# Response of the barrier-top tunnelling factor: H₂ leaving a model Cu(111) surface

## The question and the model

Two hydrogen atoms on neighbouring sites of a (111) facet of a copper line cross a barrier together and leave as H₂. Above a crossover temperature $T_c$, I write the rate constant of this step as that of quantum harmonic transition-state theory (QHTST) times a factor $\kappa$. How does $\kappa$ respond if I heat the surface, cool it, replace H by D, reshape the barrier, or let the copper move? I make one change at a time, predict its sign and size, and then calculate.

My premises are these.

1. The nuclei move on one Born–Oppenheimer surface $V(\mathbf q)$ and are treated as distinguishable. The copper is rigid until the last change, so $\mathbf q$ holds six mass-weighted coordinates.
2. The adsorbed pair is in thermal equilibrium in a well with six stable modes $\omega_i$. The rate constant $k$ is the escape probability per unit time of such a pair.
3. The way out leads over one saddle, at a height $V^\ddagger$ above the well bottom. It has five stable modes $\omega_j^\ddagger$ and one unstable coordinate $s$, measured from the saddle, along which $V=V^\ddagger-\tfrac12\omega_b^2s^2$ to second order.
4. No eigenvalue of the Hessian $\mathsf H(\mathbf q)$ of $V$ lies below $-\omega_b^2$ anywhere. The surface thus curves downward most strongly at the saddle.
5. Path integrals are evaluated by steepest descent, with the action kept to second order about its stationary paths.

I assume $\hbar\omega_b$ = 100 meV and $V^\ddagger$ = 0.8 eV. These are round model parameters, so the results below belong to the model and are not data on Cu(111). The reference state is H₂ at $T$ = 300 K. The stable frequencies need no values, because they do not enter $\kappa$ and they cancel in the rate ratios of Change 4, where they and the temperature are held fixed. With $\beta=1/k_BT$, I use the abbreviations

$$u=\beta\hbar\omega_b,\qquad x=\frac{u}{2\pi}=\frac{T_c}{T},\qquad T_c=\frac{\hbar\omega_b}{2\pi k_B}.$$

## The result I start from

### The instanton collapses

The partition function is a sum over closed paths of period $\beta\hbar$ in imaginary time $\tau$, weighted by $e^{-S/\hbar}$, with

$$S=\int_0^{\beta\hbar}\left[\tfrac12|\dot{\mathbf q}|^2+V(\mathbf q)\right]d\tau .$$

A stationary path obeys $\ddot{\mathbf q}=\nabla V$, and an instanton is a periodic solution that passes over the barrier region. To see when a moving solution can exist, I differentiate this equation once. The velocity $\mathbf v=\dot{\mathbf q}$ then obeys $\ddot{\mathbf v}=\mathsf H\mathbf v$. Multiplying by $\mathbf v$ and integrating by parts over one period gives

$$\int_0^{\beta\hbar}\left[|\dot{\mathbf v}|^2+\mathbf v\cdot\mathsf H\mathbf v\right]d\tau=0 .$$

The velocity of a closed path has zero mean, so its Fourier series contains the Matsubara frequencies $\nu_n=2\pi n/\beta\hbar$ with $n\ge1$. Hence $\int|\dot{\mathbf v}|^2d\tau\ge\nu_1^2\int|\mathbf v|^2d\tau$. With premise 4,

$$0\ \ge\ (\nu_1^2-\omega_b^2)\int_0^{\beta\hbar}|\mathbf v|^2\,d\tau .$$

For $T>T_c$ we have $\nu_1>\omega_b$, which forces $\mathbf v=0$. The stationary path at the barrier is therefore the constant path at its top, with $S/\hbar=\beta V^\ddagger$. The quantum effects on the rate must then come from the fluctuations about constant paths.

### The product over modes

I expand the unstable coordinate as $s(\tau)=s_0+\sum_{n\ge1}(a_n\cos\nu_n\tau+b_n\sin\nu_n\tau)$. With the stable coordinates at their saddle values, the action to second order is

$$\frac S\hbar=\beta V^\ddagger-\frac\beta2\omega_b^2s_0^2+\frac\beta4\sum_{n\ge1}(\nu_n^2-\omega_b^2)(a_n^2+b_n^2).\tag{1}$$

Above $T_c$ there is one negative direction, $s_0$. Relative to a free particle, the Gaussian integrals over $a_n$ and $b_n$ each give $\nu_n/\sqrt{\nu_n^2-\omega_b^2}$. Since $\omega_b/\nu_n=x/n$, Euler's product $\sin\pi x=\pi x\prod_{n\ge1}(1-x^2/n^2)$ turns them into

$$\kappa=\prod_{n=1}^\infty\frac{\nu_n^2}{\nu_n^2-\omega_b^2}=\prod_{n=1}^\infty\frac1{1-x^2/n^2}=\frac{u/2}{\sin(u/2)},\qquad 0<u<2\pi.\tag{2}$$

A stable mode of frequency $\omega$, with its $n=0$ integral included, gives in the same way

$$\frac1{\beta\hbar\omega}\prod_{n=1}^\infty\frac{\nu_n^2}{\nu_n^2+\omega^2}=\frac1{2\sinh(\beta\hbar\omega/2)} .$$

I call the product of the six such factors in the well $Z_R$, and that of the five at the saddle $Z^\ddagger$.

The integral over $s_0$ carries the free-particle measure $ds_0/\sqrt{2\pi\beta\hbar^2}$. I continue it along half of the imaginary axis, where it has modulus $1/2u$. The partition function thereby acquires an imaginary part of size $|\mathrm{Im}\,Z|=\kappa Z^\ddagger e^{-\beta V^\ddagger}/2u$. As a further premise I take Affleck's rule for the rate above crossover, $k=(\omega_b/\pi)|\mathrm{Im}\,Z|/Z_R$. This gives

$$k=\kappa\,k_{\rm QHTST},\qquad k_{\rm QHTST}=\frac{k_BT}{2\pi\hbar}\,\frac{Z^\ddagger}{Z_R}\,e^{-\beta V^\ddagger}.\tag{3}$$

The frequency $\omega_b$ has cancelled from $k_{\rm QHTST}$, and $\kappa$ depends on the parameters through $u$ alone.

To check the prefactor I use the transmission probability of a parabolic barrier, $P(E)=[1+e^{-2\pi E/\hbar\omega_b}]^{-1}$, with $E$ measured from the top. Its thermal average, divided by that of the classical step function, becomes with $t=2\pi E/\hbar\omega_b$

$$\beta\int_{-\infty}^\infty P(E)\,e^{-\beta E}dE=x\int_{-\infty}^\infty\frac{e^{-xt}}{1+e^{-t}}\,dt=\frac{\pi x}{\sin\pi x}.$$

This is (2) again. At large negative $t$ the integrand behaves as $e^{(1-x)t}$, so the integral converges under the same condition, $x<1$.

## Rules for predicting

Each change multiplies $u$ by some ratio $r=u'/u$, where a prime marks the value after the change. I require $rx<1$, so that the new state is also above its crossover. Taking the logarithm of (2), expanding each factor and summing over $n$ gives

$$\ln\kappa=\sum_{m=1}^\infty\frac{\zeta(2m)}{m}\,x^{2m}=\frac{u^2}{24}+\frac{u^4}{2880}+\dots\tag{4}$$

with $\zeta$ the Riemann zeta function. All the coefficients are positive, and three rules follow from that.

**Sign.** The factor $\kappa$ exceeds 1 and rises with $u$. A change with $r>1$ raises it, and one with $r<1$ lowers it.

**Size.** The logarithmic sensitivity is

$$L=\frac{d\ln\kappa}{d\ln u}=1-\frac u2\cot\frac u2=2\sum_{m=1}^\infty\zeta(2m)\,x^{2m},\tag{5}$$

so to first order in $\ln r$ the response is $\kappa'/\kappa\approx r^L$.

**Bounds.** Each term of (4) is a convex function of $\ln u$, so $\ln\kappa$ lies above its tangent. For $r<1$, each term also shrinks by at least the factor $r^2$, so $\ln\kappa'<r^2\ln\kappa$. With $\kappa$ and $L$ taken in the reference state,

$$\frac{\kappa'}{\kappa}>r^L\quad(r\ne1),\qquad\qquad\frac{\kappa'}{\kappa}<\kappa^{\,r^2-1}\quad(r<1).\tag{6}$$

The estimate $r^L$ therefore overstates a fall and understates a rise.

In the reference state $T_c$ = 185 K, $u$ = 3.87 and $x$ = 0.616. These give $\kappa$ = 2.07 and $L$ = 1.74. The $n=1$ factor of (2) is 1.61, and it supplies 66 percent of $\ln\kappa$.

## Change 1: I heat the surface

**Reasoning.** Heating raises every $\nu_n$ and leaves $\omega_b$ fixed. The modes in (1) become stiffer relative to the barrier curvature, each factor of (2) moves towards 1, and $\kappa$ must fall. For a step to 330 K the ratio is $r=T/T'$ = 0.909. From (6) I predict that $\kappa'/\kappa$ lies between 0.848 and 0.881.

For a large step I use the small-$u$ form instead. Exponentiating (4) gives

$$\kappa=1+\frac{u^2}{24}+\frac{7u^4}{5760}+\dots,\tag{7}$$

again with positive coefficients. The excess $\kappa-1$ thus dies away as $1/T^2$, and $1+u^2/24$ is a lower bound. At 900 K, where $u'$ = 1.29, I predict a value a little above 1.07.

**Calculation.** At 330 K, equation (2) gives $\kappa'$ = 1.79, a ratio of 0.865, inside the predicted interval. At 900 K it gives $\kappa'$ = 1.073. This exceeds $1+u'^2/24$ by 0.0035, of which the quartic term of (7) accounts for 0.0034.

The Boltzmann factor in (3) responds in the opposite direction. Over the step to 330 K it grows by a factor of 16.7, which outweighs the fall in $\kappa$.

**Consequence for the Arrhenius slope.** I define the apparent activation energy as $E_a=-\partial\ln k/\partial\beta$. Because $u$ is proportional to $\beta$, the factor $\kappa$ contributes

$$\Delta E_a=-L\,k_BT=-\hbar\omega_b\,\frac Lu .$$

By (5), $L/u$ is positive and rises with $u$. So $\kappa$ lowers the activation energy, and heating reduces the lowering. For small $u$, $L\to u^2/12$ and $\Delta E_a\to-(\hbar\omega_b)^2/12k_BT$, which predicts a lowering of 10.7 meV at 900 K. The full expression gives 11.1 meV there, against 44.9 meV in the reference state.

## Change 2: I cool towards the crossover

**Reasoning.** Cooling makes $r>1$, so $\kappa$ rises. As $x\to1$ the stiffness $\nu_1^2-\omega_b^2$ of the first pair of modes goes to zero, while the other modes keep a finite stiffness. Their factors increase with $x$, and at $x=1$ their product telescopes:

$$\prod_{n=2}^N\frac{n^2}{n^2-1}=\frac{2N}{N+1}\ \longrightarrow\ 2 .$$

Hence $\kappa<2/(1-x^2)$. For a bound from below I use $\sin\pi x=\sin\pi(1-x)$ to rewrite (2) as

$$\kappa=\frac{T_c}{T-T_c}\cdot\frac{\pi(1-x)}{\sin\pi(1-x)}.\tag{8}$$

The second factor exceeds 1 and tends to 1 at the crossover. So $\kappa$ has a simple pole at $u=2\pi$, and

$$\frac{T_c}{T-T_c}<\kappa<\frac2{1-x^2}.$$

At 200 K I predict a value between 12.1 and 13.6. I also predict that halving the remaining distance to $T_c$ will about double it.

**Calculation.** Equation (2) gives $\kappa'$ = 12.2 at 200 K, which is 5.89 times the reference value. Halfway from there to the crossover, at 192 K, it gives 24.2, a further factor of 1.99.

The pole marks the end of my premises. By (1), the mean square amplitude of the first mode is $\langle a_1^2\rangle=2k_BT/(\nu_1^2-\omega_b^2)$. It grows without bound as $T\to T_c$, whereas premise 5 keeps the action to second order in that amplitude. Below $T_c$ the coefficients of $a_1^2$ and $b_1^2$ are negative, and their Gaussian integrals do not exist. The two values above are thus predictions of the quadratic action, and (2) makes no statement about the rate at or below $T_c$.

## Change 3: I replace H₂ by D₂

**Reasoning.** By premise 1 the potential, as a function of the atomic positions, stays the same. On rigid copper the two moving atoms have equal masses, so the whole mass-weighted Hessian scales as the inverse of that mass. Whatever the shape of the unstable mode,

$$r=\frac{\omega_b'}{\omega_b}=\sqrt{\frac{m_{\rm H}}{m_{\rm D}}} .$$

With $m_{\rm H}$ = 1.008 amu and $m_{\rm D}$ = 2.014 amu, this is $r$ = 0.707, so $\kappa$ falls. Since $r^2$ is close to $\tfrac12$, the leading term of (4) is about halved and the higher terms are cut further. I expect $\kappa_{\rm D}$ to lie somewhat below $\sqrt{\kappa_{\rm H}}$ = 1.44. From (6), the quotient $\kappa_{\rm H}/\kappa_{\rm D}$ must lie between 1.44 and 1.82.

**Calculation.** The crossover moves down to 131 K. At 300 K, $u'$ = 2.74 and $\kappa_{\rm D}$ = 1.40, so that $\kappa_{\rm H}/\kappa_{\rm D}$ = 1.48. By (3), this quotient multiplies the isotope effect of QHTST, which contains the zero-point energies of the stable modes:

$$\frac{k_{\rm H}}{k_{\rm D}}=\frac{\kappa_{\rm H}}{\kappa_{\rm D}}\left(\frac{k_{\rm H}}{k_{\rm D}}\right)_{\rm QHTST}.$$

Mass and temperature enter $u$ through the combination $T\sqrt m$. Deuteration therefore acts on $\kappa$ as heating does, and D₂ at 300 K has the same factor as H₂ at 424 K.

## Change 4: I reshape the barrier

I hold the stable frequencies fixed and compare three versions of a change by the fraction $\varepsilon$ = 0.1.

**Reasoning.** In the first version the barrier becomes narrower at fixed height, with $\omega_b^2\to(1+\varepsilon)\,\omega_b^2$. The stronger downward curvature softens every mode in (1), so $\kappa$ rises. Since $k_{\rm QHTST}$ contains no $\omega_b$, the rate rises in the same proportion. With $r=\sqrt{1+\varepsilon}$, the first bound in (6) predicts a gain of somewhat more than 8.6 percent.

In the second version the barrier becomes higher at fixed curvature, with $V^\ddagger\to(1+\varepsilon)V^\ddagger$. Now $u$ is unchanged, so $\kappa$ does not respond at all. The rate falls through the Boltzmann factor.

In the third version the barrier becomes higher at fixed width. I multiply its profile by $1+\varepsilon$, which scales both the height and the curvature. The two effects compete, and to first order in $\varepsilon$

$$\ln\frac{k'}{k}\approx\left(\frac L2-\beta V^\ddagger\right)\varepsilon .$$

Here $L/2$ = 0.868 is much smaller than $\beta V^\ddagger$ = 30.9. I predict that $\kappa$ goes up while the rate goes down, with $\ln(k'/k)$ near −3.008.

**Calculation.** The narrower barrier has $T_c'$ = 194 K and $\kappa'$ = 2.26, so the rate gains 9.3 percent. The higher barrier at fixed curvature multiplies the rate by $e^{-\varepsilon\beta V^\ddagger}$ = 0.0453. The higher barrier at fixed width multiplies it by the product of these two ratios, 0.0495, whose logarithm is −3.006.

## Change 5: I let the copper move

I represent the lattice by one mass-weighted coordinate $y$ of frequency $\Omega$, coupled linearly to $s$ with a dimensionless strength $\eta$. For the frequency I assume $\hbar\Omega=k_B\Theta_D$, using the compiled Debye temperature of copper, $\Theta_D$ = 343 K (listed by Wikipedia). This gives $\hbar\Omega$ = 29.6 meV. I also assume $\eta$ = 1.

The change is not defined until I say which barrier profile stays fixed, so I compare two added potentials:

$$\Delta V_A=\tfrac12\Omega^2(y-\eta s)^2,\qquad\qquad\Delta V_B=\tfrac12\Omega^2y^2-\eta\Omega^2sy .$$

In case A, minimising over $y$ returns the original surface, so the profile of the *relaxed* lattice is held fixed. In case B, setting $y=0$ returns it, so the profile of the *frozen* lattice is held fixed. In both cases the saddle stays at $s=y=0$. With $w=\Omega^2/\omega_b^2$ = 0.0874, the Hessians in the $(s,y)$ plane, in units of $\omega_b^2$, are

$$\mathsf M_A=\begin{pmatrix}-1+\eta^2w&-\eta w\\-\eta w&w\end{pmatrix},\qquad\mathsf M_B=\begin{pmatrix}-1&-\eta w\\-\eta w&w\end{pmatrix}.$$

Both determinants are negative, so each matrix has one negative eigenvalue, $-z$, and one positive eigenvalue. The new unstable frequency is $\omega_b'=\omega_b\sqrt z$, and I take over premise 4 with $\omega_b'$ in place of $\omega_b$. The derivation of (2) then holds in the new normal modes, with $r=\sqrt z$. The additional stable mode and any shift of the well go into $k_{\rm QHTST}$; my question here concerns $\kappa$.

**Reasoning.** In case A I have added a square, which cannot lower the lowest eigenvalue of the Hessian. The barrier becomes flatter, and I predict that $\kappa$ falls. In case B a displacement along $s$ alone still has curvature $-\omega_b^2$, but it is no longer an eigenvector. By the variational principle the lowest eigenvalue lies lower, and I predict that $\kappa$ rises.

For the sizes I write out $\det(\mathsf M+z\mathsf 1)=0$:

$$\text{A:}\quad(z-1)(z+w)=-\eta^2wz,\qquad\qquad\text{B:}\quad(z-1)(z+w)=\eta^2w^2 .$$

To first order in $\eta^2$ these give

$$z_A-1\approx-\frac{\eta^2w}{1+w},\qquad z_B-1\approx\frac{\eta^2w^2}{1+w}.$$

The response in B is thus smaller in magnitude than that in A by the factor $w$, about a tenth. Using $\kappa'/\kappa-1\approx\tfrac12L(z-1)$, I predict a fall of 7.0 percent in A and a rise of 0.61 percent in B.

**Calculation.** The positive roots of the two quadratics are

$$z_A=\tfrac12\left[1-w-\eta^2w+\sqrt{(1-w-\eta^2w)^2+4w}\right],$$

$$z_B=\tfrac12\left[1-w+\sqrt{(1+w)^2+4\eta^2w^2}\right].$$

In case A, $z_A$ = 0.9202, the crossover moves to 177.2 K, and $\kappa$ falls by 6.6 percent. In case B, $z_B$ = 1.007, the crossover moves to 185.3 K, and $\kappa$ rises by 0.61 percent. The same oscillator with the same coupling thus shifts $\kappa$ in either direction, according to whether the original curvature is that of the relaxed or the frozen lattice.

## The changes side by side

All ratios refer to H₂ on the rigid surface at 300 K, where $\kappa$ = 2.069.

| Change | $r$ | Predicted sign | Lower bound $r^L$ | Calculated $\kappa'/\kappa$ |
|---|---|---|---|---|
| Heat to 330 K | 0.909 | − | 0.848 | 0.865 |
| Heat to 900 K | 0.333 | − | 0.149 | 0.518 |
| Cool to 200 K | 1.500 | + | 2.021 | 5.887 |
| D₂ for H₂ | 0.707 | − | 0.549 | 0.675 |
| Narrower barrier, or higher at fixed width | 1.049 | + | 1.086 | 1.093 |
| Higher barrier at fixed curvature | 1 | none | 1 | 1 |
| Moving copper, case A | 0.959 | − | 0.930 | 0.934 |
| Moving copper, case B | 1.003 | + | 1.006 | 1.006 |

In each row the sign of the response is that of $r-1$, and the calculated ratio is no smaller than $r^L$. For the rows in which $u$ changes by less than a tenth, $r^L$ gives the ratio to within 3 percent. The three larger changes call for the other estimates: (7) for strong heating, (8) for the approach to the crossover, and the second bound in (6) for deuteration.

Compared with the full response $\kappa'/\kappa$ from (2), on which the changes in the table lie as points, the estimate $r^L$ is exact at $r=1$ and too low on either side. The figure shows both against $r$, with the reference state fixed at $u$ = 3.87 and $x$ = 0.616, together with the first two terms of (7) and the pole term of (8), each divided by the reference $\kappa$. These two also lie below the full curve, but the first joins it at small $r$ and the second as $r$ approaches the crossover at $1/x$ = 1.62.

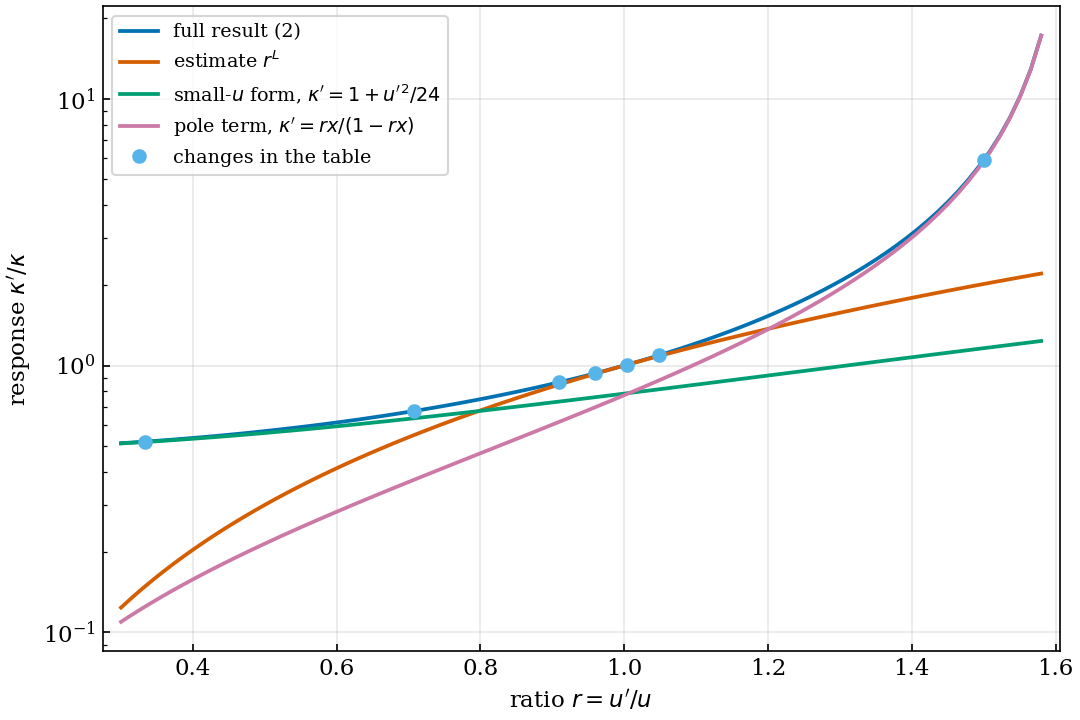

